# Drift or counterflow?

The electron localization function (ELF) of a uniform gas of plane waves, for one spin, is

$$\eta=\frac{1}{1+(D/D_h)^2},\qquad D=\frac n2\left(\langle k^2\rangle-|\langle\mathbf k\rangle|^2\right),$$

with $n$ the spin density and $D_h$ the value of $D$ for a filled Fermi sphere at rest. The subtracted term comes from the current density $\mathbf j=n\langle\mathbf k\rangle$.

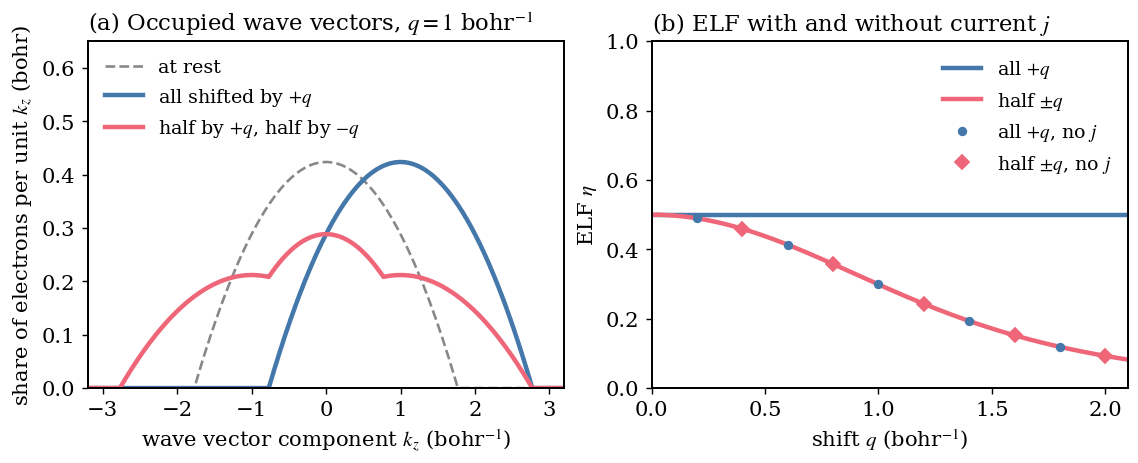

Suppose a program that omits $\mathbf j$ returns the $\eta$ of the blue circle at $q=1$ bohr$^{-1}$ in panel (b). The salmon curve passes through it, so two model states qualify: a gas drifting along $+z$, or two half-weighted streams moving oppositely. In panel (a), the salmon distribution is the average of the blue one and its mirror image, which leaves $\langle k^2\rangle$ unchanged.

To decide, subtract $q$ from every $k_z$, keep the occupations, and run the same program again. A drifting gas lands on the dashed curve, and $\eta$ rises to the level of the blue line. Counterstreams become centred at $0$ and $-2q$, so the mean square shift grows from $q^2$ to $2q^2$. Their new $\eta$ is read from the salmon curve at $\sqrt2\,q\approx1.4$ bohr$^{-1}$: it falls. The sign of the change identifies the state.